## Appendix: Inverse effective-mass tensor at simple and degenerate levels

### Premises and general statement

Let $H(\mathbf k)$ be a finite Hermitian matrix, smooth in $\mathbf k$, in an orthonormal basis of Bloch sums of Wannier orbitals:
$$H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R).$$
Let $U$ diagonalise $H$ at the point $\mathbf k_0$, with eigenvalues $E_m$. Define
$$H_a=U^\dagger(\partial_aH)U,\qquad H_{ab}=U^\dagger(\partial_a\partial_bH)U ,$$
where $\partial_a=\partial/\partial k_a$ acts on $H$ and not on $U$. Repeated Cartesian indices are summed.

**Simple level.** If $E_n$ is nondegenerate,
$$\partial_a\partial_bE_n=(H_{ab})_{nn}+2\,\mathrm{Re}\sum_{m\neq n}\frac{(H_a)_{nm}(H_b)_{mn}}{E_n-E_m},\qquad (m^{-1})_{ab}=\hbar^{-2}\,\partial_a\partial_bE_n .$$

**Degenerate level.** Let $E_0$ be degenerate with eigenspace $D$, and let $\mathbf e$ be a unit vector for which $e_a(H_a)_{\mu\nu}=0$ for all $\mu,\nu\in D$. The curvatures along $\mathbf e$ are then the eigenvalues of
$$M_{\mu\nu}(\mathbf e)=e_ae_b\Big[(H_{ab})_{\mu\nu}+2\sum_{m\notin D}\frac{(H_a)_{\mu m}(H_b)_{m\nu}}{E_0-E_m}\Big].$$
The entries of $M$ are quadratic forms in $\mathbf e$. Its eigenvalues need not be, as the model below shows.

**Derivation.** Put $\mathbf k=\mathbf k_0+s\mathbf e$ and, in the eigenbasis at $\mathbf k_0$, expand $H=H_0+sH'+\tfrac12s^2H''+O(s^3)$. Let $P$ project on the level and $Q=1-P$. For an eigenvalue $E_0+\varepsilon$ that tends to $E_0$, eliminating the $Q$ component leaves an eigenvalue problem in $P$ for $\varepsilon$, with the matrix
$$sPH'P+s^2\Big[\tfrac12PH''P+PH'Q\,(E_0-QH_0Q)^{-1}QH'P\Big]+O(s^3).$$
The inverse is taken within $Q$. Replacing $E_0+\varepsilon$ by $E_0$ in it costs $O(s^3)$, because $\varepsilon=O(s)$ and the term already carries $s^2$.

If $PH'P=0$, then $\varepsilon=\tfrac12s^2\mu+O(s^3)$ with $\mu$ an eigenvalue of $M$. If $P$ is one-dimensional, the coefficient of $\tfrac12s^2$ is the second derivative of $E_n$ along $\mathbf e$, whether or not the slope vanishes. It holds for every $\mathbf e$, so comparing symmetric coefficients gives the tensor formula.

### A three-orbital model

A degenerate pair and one level outside it are the fewest states for which the sum in $M$ is not empty. Take a phosphorene-type rectangular lattice with period $a$ along $x$ (armchair) and $b$ along $y$ (zigzag), and three orbitals $c,1,2$ per cell. With orbital phases chosen to make the matrix real,
$$H(\mathbf k)=\begin{pmatrix}E_g&A\sin k_xa&B\sin k_yb\\ A\sin k_xa&-w(k_y)&0\\ B\sin k_yb&0&-\delta\end{pmatrix},\qquad w=2W(1-\cos k_yb).$$

All parameters are assumed, so the results are the model's: $E_g=$ 2 eV, $A=$ 1.6 eV, $B=$ 0.8 eV, $W=$ 0.2 eV, $a=$ 4.5 Å and $b=$ 3.5 Å. The splitting $\delta$ is either an assumed 0.5 eV or zero. The degeneracy at $\delta=0$ is thus imposed by the choice of parameter.

The spectrum follows from the characteristic equation
$$(E_g-E)(E+w)(E+\delta)+A^2\sin^2(k_xa)\,(E+\delta)+B^2\sin^2(k_yb)\,(E+w)=0 .$$

At $\mathbf k=0$ the matrix is diagonal, so $U=1$. The nonzero derivatives are
$$(H_x)_{c1}=Aa,\qquad (H_y)_{c2}=Bb,\qquad (H_{yy})_{11}=-2Wb^2,$$
together with the transposed elements of the first two.

### Simple levels: $\delta>0$

Define
$$\alpha=\frac{2A^2a^2}{E_g},\qquad \beta_\delta=\frac{2B^2b^2}{E_g+\delta},\qquad \zeta=2Wb^2 .$$
The general formula gives three diagonal tensors:

| Level | $\partial_x^2E$ | $\partial_y^2E$ | Armchair mass / $m_e$ | Zigzag mass / $m_e$ |
|---|---|---|---|---|
| $c$ | $\alpha$ | $\beta_\delta$ | 0.147 | 1.21 |
| $1$ | $-\alpha$ | $-\zeta$ | 0.147 (hole) | 1.56 (hole) |
| $2$ | $0$ | $-\beta_\delta$ | none finite | 1.21 (hole) |

Hole masses are $-\hbar^2/\partial_a^2E$. The armchair masses of $c$ and $1$ come from their mutual coupling, and the zigzag mass of $1$ from direct hopping.

The characteristic equation confirms this on the axes. There the upper band is
$$E_c(k_x,0)=\frac{E_g}{2}+\sqrt{\frac{E_g^2}{4}+A^2\sin^2k_xa},$$
$$E_c(0,k_y)=\frac{E_g-\delta}{2}+\sqrt{\frac{(E_g+\delta)^2}{4}+B^2\sin^2k_yb}.$$
Their second derivatives at zero are $\alpha$ and $\beta_\delta$.

### Degenerate level: $\delta=0$

Orbitals 1 and 2 now share the energy $E_0=0$. No first derivative connects them, so the slope vanishes in every direction. With $\beta=2B^2b^2/E_g$,
$$M(\mathbf e)=-\begin{pmatrix}\alpha e_x^2+\zeta e_y^2&\sqrt{\alpha\beta}\,e_xe_y\\ \sqrt{\alpha\beta}\,e_xe_y&\beta e_y^2\end{pmatrix}$$
for positive $A$ and $B$. Its eigenvalues are
$$\mu_\pm=-\frac{S}{2}\pm\sqrt{\frac{S^2}{4}-\beta\zeta e_y^4},\qquad S=\alpha e_x^2+(\beta+\zeta)e_y^2 .$$

The characteristic equation gives the same result independently. Insert $\mathbf k=s\mathbf e$ and $E=\tfrac12\mu s^2$. The leading term, of order $s^4$, is
$$\frac{E_g}{4}\left(\mu^2+S\mu+\beta\zeta e_y^4\right)=0,$$
whose roots are $\mu_\pm$.

**Why there is no tensor.** Suppose that a quadratic form $q(\mathbf e)$ equals one of the two roots in every direction. Then $(2q+S)^2=S^2-4\beta\zeta e_y^4$, which reads
$$(2q+S)^2=\alpha^2e_x^4+2\alpha(\beta+\zeta)e_x^2e_y^2+(\beta-\zeta)^2e_y^4 .$$
Write $2q+S=c_1e_x^2+c_2e_xe_y+c_3e_y^2$. The missing $e_x^3e_y$ term requires $c_1c_2=0$, and $c_1^2=\alpha^2\neq0$ then gives $c_2=0$. The remaining coefficients require $(\beta+\zeta)^2=(\beta-\zeta)^2$, hence $\beta\zeta=0$. Here both factors are positive, so no labelling of the two branches yields a tensor. The sum $\mu_++\mu_-=-S$ is still a quadratic form.

The curvatures in eV Å$^2$ are:

| Direction | $\mu_+$ | $\mu_-$ |
|---|---|---|
| Armchair, $e_y=0$ | 0 | −51.8 |
| Diagonal, $e_x=e_y=1/\sqrt2$ | −0.300 | −32.0 |
| Zigzag, $e_x=0$ | −4.90 | −7.84 |

Diagonalising the full matrix on the diagonal at $s=$ 0.001 Å$^{-1}$ gives $2E/s^2=$ −0.300 and −32.0 eV Å$^2$, in agreement with the middle row. A diagonal tensor fitted to the two axis values of $\mu_+$ would instead give $-\zeta/2=$ −2.45 eV Å$^2$.

How far does $\mu_+$ depart from the fitted tensor between the two axes? The plot shows both against the angle $\theta$ in $\mathbf e=(\cos\theta,\sin\theta)$, at $\delta=0$ and with the other model parameters as given above; the fitted tensor gives $-\zeta\sin^2\theta$. The curves meet only on the axes: in between, $\mu_+$ lies closer to zero and makes most of its descent near the zigzag direction.

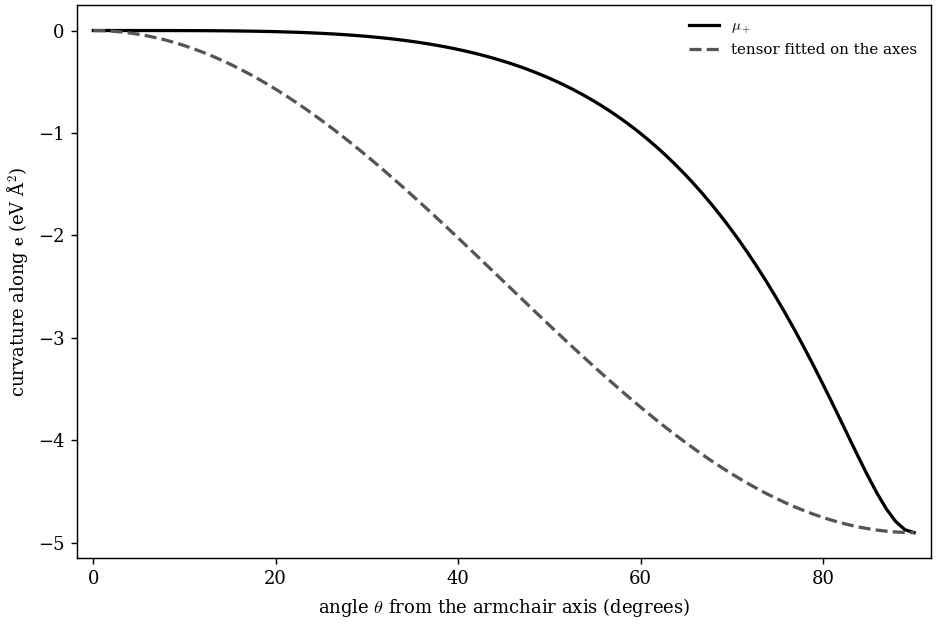

### Comparison of the two cases

Along the diagonal, the simple-level tensors of 1 and 2 give $-(\alpha+\zeta)/2$ and $-\beta_\delta/2$. As $\delta\to0^+$ these tend to −28.4 and −3.92 eV Å$^2$, which are the diagonal entries of $M$ and not its eigenvalues. The simple-level formula stays finite in this limit because $(H_a)_{12}=0$, so a finite result does not show that it may be used at $\delta=0$. There the off-diagonal entry $-\sqrt{\alpha\beta}\,e_xe_y$, which arises through $c$, must be kept and $M(\mathbf e)$ diagonalised separately for each direction.